# Reading cut-off frequency from its delays

The cut-off frequency $f_T$ of a bipolar transistor is a sum of delays in disguise: $1/(2\pi f_T)=\tau_E+\tau_B+\tau_C+\tau_R$. These are emitter charging, base transit, collector transit and the resistive charging of the collector junction. The curves come from a one-dimensional model of a SiGe-base device at 400 K and 0.2 V collector-base reverse bias, with charge stored in the emitter neglected.

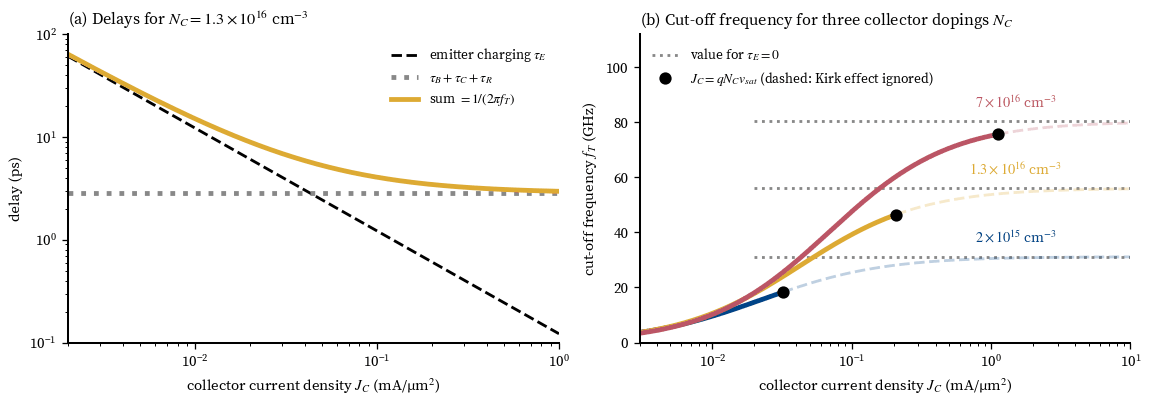

## Panel (a): find the half-way current

The dashed line falls one decade per decade of current, since $\tau_E\propto 1/J_C$. The dotted line stays level. Where they cross, the total delay is twice its floor, so $f_T$ is half its limit.

Carry the current at that crossing over to the yellow curve in (b). It should meet the curve at 28 GHz, half the height of the yellow device's dotted line. The other two curves need no delay plot: go to half the height of their dotted lines and read the current there.

## Panel (b): ceiling, then reach

Each dotted line is a ceiling. Heavier collector doping $N_C$ raises it by thinning the depletion layer, which shortens $\tau_C$.

Each black dot marks $J_C=qN_Cv_{sat}$ ($q$ the elementary charge, $v_{sat}$ the saturation velocity), where the mobile electrons match the donor charge. Near here the Kirk effect sets in and base push-out would pull $f_T$ below the pale dashes. The dot is an onset estimate, not a computed peak.

Now compare the blue and red dots:

$$\frac{76}{18}\approx4.2,\qquad \frac{80}{31}\approx2.6$$

The ceiling accounts for only a factor of 2.6. The remaining 1.6 is reach: the blue dot stops at about 0.58 of its ceiling, the red at 0.95.

The half-way currents show why. From blue to red, the half-way point moves right about threefold, but the dot moves 35-fold, in proportion to $N_C$. The heavily doped device needs more current to approach its ceiling, and gains far more room in which to supply it.

Cost: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
